# Steady coverage under Eley–Rideal abstraction by an atomic beam

## Premises and conventions

I consider a surface that carries $N$ identical adsorption sites per unit area. Site $i$ is either empty, $n_i=0$, or holds one adsorbed atom, $n_i=1$. A beam of atoms X of the same species strikes the surface, and two reactions change the occupation of a site (written $*$ when empty):

$$
\mathrm{X(g)} + * \;\to\; \mathrm{X(ads)},\qquad
\mathrm{X(g)} + \mathrm{X(ads)} \;\to\; \mathrm{X_2(g)} + *.
$$

The first is adsorption. The second is Eley–Rideal abstraction: the incident atom takes the adsorbed atom away, and the site is left empty.

My premises are these.

1. **Beam.** Atoms arrive as a Poisson process, uniform over the surface and independent of the state of the sites. The flux $\Phi$ is the mean number of arrivals per unit time and per unit area of the surface itself.
2. **Response of a site.** Let $\mathbf b$ be the displacement of the impact point from the centre of a site, measured in the surface plane. If the site is empty, the atom adsorbs there with probability $P_a(\mathbf b)$. If the site is occupied, the atom abstracts its occupant with probability $P_r(\mathbf b)$. Both functions are the same for all sites and do not depend on the occupation of other sites.
3. **One event per atom.** An incident atom changes the occupation of at most one site. An atom that changes none returns to the gas as an atom.
4. **No other process.** Adsorbed atoms neither desorb spontaneously, nor hop, nor recombine with each other, nor enter the solid. The product $\mathrm{X_2}$ does not return, and the number of sites is constant.

I shall relax the ban on spontaneous desorption in one later section, to find out what it demands of the surface temperature.

## From impact points to cross-sections

In a short time $dt$, the mean number of arrivals in the area element $d^2b$ around a given site is $\Phi\,d^2b\,dt$. If the site is empty, a fraction $P_a(\mathbf b)$ of these arrivals leads to adsorption there. Summing over impact points gives the adsorption rate of an empty site,

$$
\Phi\int P_a(\mathbf b)\,d^2b=\Phi\sigma_a,
\qquad
\sigma_a\equiv\int P_a(\mathbf b)\,d^2b .
$$

In the same way, an occupied site loses its atom at the rate

$$
\Phi\sigma_r,\qquad \sigma_r\equiv\int P_r(\mathbf b)\,d^2b .
$$

I take both integrals to be finite and positive. Each cross-section is thus an effective area per site in the relevant state: $\sigma_a$ belongs to an empty site and $\sigma_r$ to an occupied one.

The cross-sections are tied to probabilities per incident atom. Let $\theta$ be the expected fraction of occupied sites. Per unit area there are $N(1-\theta)$ empty and $N\theta$ occupied sites. Dividing the event rates per area by $\Phi$, I obtain the mean probabilities that an incident atom adsorbs or abstracts:

$$
p_a=N\sigma_a(1-\theta),\qquad p_r=N\sigma_r\theta .
$$

On an empty surface $p_a=N\sigma_a$, and on a full surface $p_r=N\sigma_r$. Since one atom causes at most one event, the cross-sections must satisfy

$$
N\sigma_a\le 1,\qquad N\sigma_r\le 1 .
$$

These two conditions also guarantee $p_a+p_r\le1$ at every intermediate coverage, because $p_a+p_r$ is the weighted mean of $N\sigma_a$ and $N\sigma_r$ with weights $1-\theta$ and $\theta$.

## The rate equation

Let $p_i(t)$ be the probability that site $i$ is occupied at time $t$. The site is occupied at $t+dt$ in one of two ways, up to terms of order $dt^2$: it was occupied and its atom was not abstracted, or it was empty and an atom adsorbed. Hence

$$
p_i(t+dt)=p_i(t)\,[1-\Phi\sigma_r\,dt]+[1-p_i(t)]\,\Phi\sigma_a\,dt+O(dt^2).
$$

The arrivals in $dt$ are independent of the present state of the site, which is why the probabilities multiply. I subtract $p_i(t)$, divide by $dt$ and let $dt\to0$:

$$
\frac{dp_i}{dt}=\Phi\sigma_a(1-p_i)-\Phi\sigma_r p_i .
$$

The coverage $\theta$ is the average of $p_i$ over the sites. The equation is linear in $p_i$ and has the same coefficients for every site, so averaging it gives

$$
\frac{d\theta}{dt}=\Phi\sigma_a(1-\theta)-\Phi\sigma_r\theta .
\tag{1}
$$

No product $n_in_j$ of two occupations has appeared. Equation (1) therefore needs no assumption that the initial arrangement of adsorbed atoms is random: islands and a disordered layer with the same initial coverage have the same $\theta(t)$ under the premises.

## Steady coverage

For a constant flux $\Phi>0$, I set the left side of (1) to zero and call the solution $\theta_*$:

$$
\Phi\sigma_a(1-\theta_*)=\Phi\sigma_r\theta_* .
$$

Both sides carry one factor of $\Phi$, because filling and emptying each consume one incident atom. Dividing by $\Phi$ and collecting the terms in $\theta_*$ gives $\sigma_a=(\sigma_a+\sigma_r)\theta_*$, or

$$
\boxed{\;\theta_*=\frac{\sigma_a}{\sigma_a+\sigma_r}\;}
\tag{2}
$$

The flux has dropped out. Since both cross-sections are positive, $0<\theta_*<1$: the beam can neither keep the layer complete nor strip it entirely. Equal cross-sections give half coverage, and $N$ does not enter.

## Approach to the steady state

I write $\sigma=\sigma_a+\sigma_r$. From (2), $\sigma_a=\sigma\theta_*$, so (1) becomes

$$
\frac{d\theta}{dt}=\Phi\sigma_a-\Phi\sigma\theta
=-\Phi\sigma(\theta-\theta_*) .
$$

Because $\theta_*$ is constant, the deviation $u=\theta-\theta_*$ obeys $du/dt=-\Phi\sigma u$. Multiplying by $e^{\Phi\sigma t}$ turns this into

$$
\frac{d}{dt}\left(u\,e^{\Phi\sigma t}\right)=0 .
$$

The bracket keeps its initial value $\theta_0-\theta_*$, where $\theta_0=\theta(0)$. Therefore

$$
\theta(t)=\theta_*+(\theta_0-\theta_*)e^{-kt},
\qquad k=\Phi(\sigma_a+\sigma_r).
\tag{3}
$$

The deviation decays to zero from any initial coverage, so the steady state is unique and stable. The rate $k$ contains the sum of the two cross-sections, even when the experiment starts from a full layer and the coverage falls. The reason is visible in (1): when $\theta$ lies above $\theta_*$, abstraction per site is faster than in the steady state by $\Phi\sigma_r(\theta-\theta_*)$ and adsorption is slower by $\Phi\sigma_a(\theta-\theta_*)$, and both differences lower the coverage towards $\theta_*$. Below $\theta_*$ both differences change sign and raise the coverage towards $\theta_*$.

Equations (2) and (3) can be inverted. If $\theta_*$ and $k$ are known at a known flux, then

$$
\sigma_a=\frac{k\theta_*}{\Phi},\qquad
\sigma_r=\frac{k(1-\theta_*)}{\Phi}.
$$

The steady coverage supplies the ratio of the cross-sections, and the relaxation rate supplies their sum.

## A beam whose flux varies

If the flux depends on time, I introduce the fluence

$$
f(t)=\int_0^t\Phi(t')\,dt',\qquad \frac{df}{dt}=\Phi(t).
$$

While $\Phi(t)>0$, the chain rule and (1) give

$$
\frac{d\theta}{df}=\sigma_a(1-\theta)-\sigma_r\theta=-\sigma(\theta-\theta_*),
$$

and hence

$$
\theta=\theta_*+(\theta_0-\theta_*)e^{-\sigma f}.
\tag{4}
$$

During an interval with $\Phi=0$, equation (1) keeps $\theta$ constant and $f$ is constant too, so (4) continues to hold. Starting from the same initial coverage, two pulse sequences with the same fluence thus leave the same coverage. The limit $\theta_*$ is reached whenever the accumulated fluence grows without bound. With the beam off from the start, $f=0$ and the surface keeps $\theta_0$; the independence of flux in (2) refers to $\Phi>0$.

## A second route through waiting times

I can check (2) without solving the rate equation. At constant flux, let $S(t)$ be the probability that an atom adsorbed at time zero is still present at time $t$. It obeys $dS/dt=-\Phi\sigma_rS$ with $S(0)=1$, so $S=e^{-\Phi\sigma_rt}$. The mean duration of an occupied period is the integral of this survival probability:

$$
\tau_1=\int_0^\infty e^{-\Phi\sigma_rt}\,dt=\frac1{\Phi\sigma_r}.
$$

The same argument for an empty period gives $\tau_0=1/(\Phi\sigma_a)$. A site alternates between the two kinds of period. Successive cycles are independent, have the same distribution and have a finite mean length. Under these conditions the renewal-reward theorem equates the long-time fraction of occupied time with

$$
\frac{\tau_1}{\tau_0+\tau_1}
=\frac{1/\sigma_r}{1/\sigma_a+1/\sigma_r}
=\frac{\sigma_a}{\sigma_a+\sigma_r}.
$$

This is $\theta_*$ again. Changing the flux stretches or compresses both periods by the same factor, which leaves their ratio unchanged.

## Molecules released

Each abstraction releases one molecule $\mathrm{X_2}$. In the steady state the release rate per unit area is

$$
J_*=N\Phi\sigma_r\theta_*
=N\Phi\,\frac{\sigma_a\sigma_r}{\sigma_a+\sigma_r}.
\tag{5}
$$

The coverage is independent of flux, but the release rate is proportional to it. Adsorption proceeds at the same rate per area, since $N\Phi\sigma_a(1-\theta_*)=J_*$. Each released molecule therefore accounts for two beam atoms, one that filled a site and one that abstracted an occupant. The fraction of incident atoms that reacts in either way is $2J_*/\Phi$, and by premise 3 the fraction $1-2J_*/\Phi$ returns as atoms.

For the transient I count the molecules $Y$ released per site up to fluence $f$. With (4),

$$
Y(f)=\sigma_r\int_0^f\theta(f')\,df'
=\sigma_r\left[\theta_*f+(\theta_0-\theta_*)\frac{1-e^{-\sigma f}}{\sigma}\right].
\tag{6}
$$

The first term is the steady release, and the second is the contribution of the initial deviation. I now compare a full start, $\theta_0=1$, with an empty start, $\theta_0=0$. The steady terms cancel in the difference, and for $f\to\infty$

$$
Y_{\rm full}-Y_{\rm empty}\;\to\;\frac{\sigma_r}{\sigma}=1-\theta_* .
\tag{7}
$$

The full start holds one additional atom per site, yet it yields less than one additional molecule per site. The remainder of the atom balance is adsorption that does not take place: the difference in adsorbed atoms per site is

$$
\sigma_a\int_0^\infty\left[(1-\theta_{\rm full})-(1-\theta_{\rm empty})\right]df
=-\sigma_a\int_0^\infty e^{-\sigma f}\,df=-\theta_* .
$$

The initial surplus of one atom per site is thus removed as $(1-\theta_*)+\theta_*=1$, through more abstraction and less adsorption.

## What spontaneous desorption would change

To see where the surface temperature $T$ enters, I now let an adsorbed atom also desorb singly at a coverage-independent rate

$$
k_d=\nu\,e^{-E_d/(k_BT)},
$$

with prefactor $\nu$ and activation energy $E_d$. The other premises stay in force. The loss term in (1) becomes $(\Phi\sigma_r+k_d)\theta$, and the steady balance gives

$$
\theta_d=\frac{\Phi\sigma_a}{\Phi(\sigma_a+\sigma_r)+k_d}
=\theta_*\,\frac{k}{k+k_d}.
\tag{8}
$$

The relative deficit with respect to (2) is

$$
\delta=1-\frac{\theta_d}{\theta_*}=\frac{k_d}{k+k_d}.
$$

The coverage now depends on flux, because desorption consumes no beam atom and its rate carries no factor of $\Phi$. The deficit decreases as the flux rises. Requiring $\delta\le\delta_m$, with $0<\delta_m<1$, means $k_d\le k\delta_m/(1-\delta_m)$. Taking the logarithm and solving for the energy gives

$$
E_d\ge E_m=k_BT\,\ln\frac{\nu(1-\delta_m)}{k\,\delta_m}.
\tag{9}
$$

This form applies when the logarithm is positive. It states how strongly the atoms must be bound for (2) to hold within the chosen tolerance.

## Illustration: atomic chlorine on a chlorinated metal surface

I take a model metal surface at 300 K whose sites are all occupied by chlorine at the start, $\theta_0=1$. A beam of Cl atoms with flux 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$ is switched on at $t=0$ and abstracts adsorbed chlorine as $\mathrm{Cl_2}$.

The assumed model parameters are:

- site density $N$ = 10¹⁵ $\mathrm{cm^{-2}}$;
- adsorption cross-section $\sigma_a$ = 6 Å$^2$;
- abstraction cross-section $\sigma_r$ = 1.5 Å$^2$;
- desorption prefactor $\nu$ = 10¹³ $\mathrm{s^{-1}}$ and activation energy $E_d$ = 2 eV.

The results below are those of this model, not of a particular metal.

First I check the cross-sections against the site density. They give $N\sigma_a$ = 0.600 and $N\sigma_r$ = 0.150, both below one as required.

Next I check desorption. For a tolerated relative deficit $\delta_m$ = 0.01, equation (9) requires an activation energy of at least 0.960 eV. The assumed energy exceeds this, and the deficit itself is $\delta$ = 3.36 × 10⁻²⁰. Equation (2) therefore holds within the tolerance, and I use (2) and (3) without the desorption term.

The steady coverage is

$\theta_*=\sigma_a/(\sigma_a+\sigma_r)$ = 0.800.

The relaxation rate is $k$ = 0.0750 $\mathrm{s^{-1}}$, which corresponds to a time constant $1/k$ = 13.3 s. After 10 s of exposure, equation (3) gives a coverage of 0.894. The excess over $\theta_*$ has dropped to a fraction 0.01 of its initial value after the time $\ln(1/\epsilon)/k$ = 61.4 s, where $\epsilon$ denotes that fraction.

In the steady state the surface releases 1.20 × 10¹³ $\mathrm{Cl_2}$ molecules per $\mathrm{cm^2}$ and second. A fraction 0.240 of the incident atoms reacts, by adsorption or by abstraction, and the rest returns as atoms.

Finally I raise the flux tenfold and keep all other parameters. The coverages in the table come from (8), with desorption included.

| Flux ($\mathrm{cm^{-2}\,s^{-1}}$) | Steady coverage | Time constant (s) | $\mathrm{Cl_2}$ release ($\mathrm{cm^{-2}\,s^{-1}}$) |
|---|---|---|---|
| 10¹⁴ | 0.800 | 13.3 | 1.20 × 10¹³ |
| 1.00 × 10¹⁵ | 0.800 | 1.33 | 1.20 × 10¹⁴ |

The stronger beam brings the surface to the same coverage, to the figures shown, in one tenth of the time, and releases $\mathrm{Cl_2}$ ten times as fast.

Does a stronger beam change the coverage at which the surface settles, or only the time it takes to get there? The plot shows $\theta(t)$ from (3) for a full and an empty start at fluxes of 10¹⁴ and 1.00 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, with $\sigma_a$ = 6 Å$^2$ and $\sigma_r$ = 1.5 Å$^2$ held fixed. All four curves approach the same $\theta_*$, from above or from below, and the stronger beam only brings them there sooner.

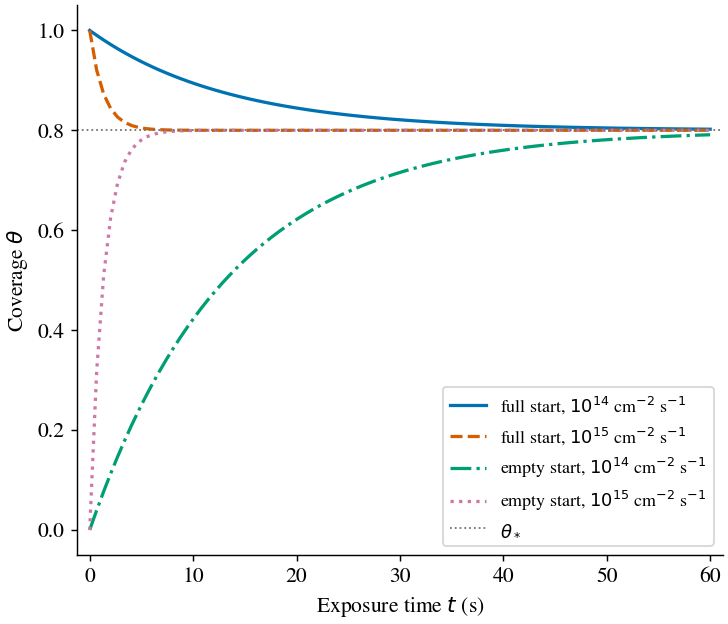

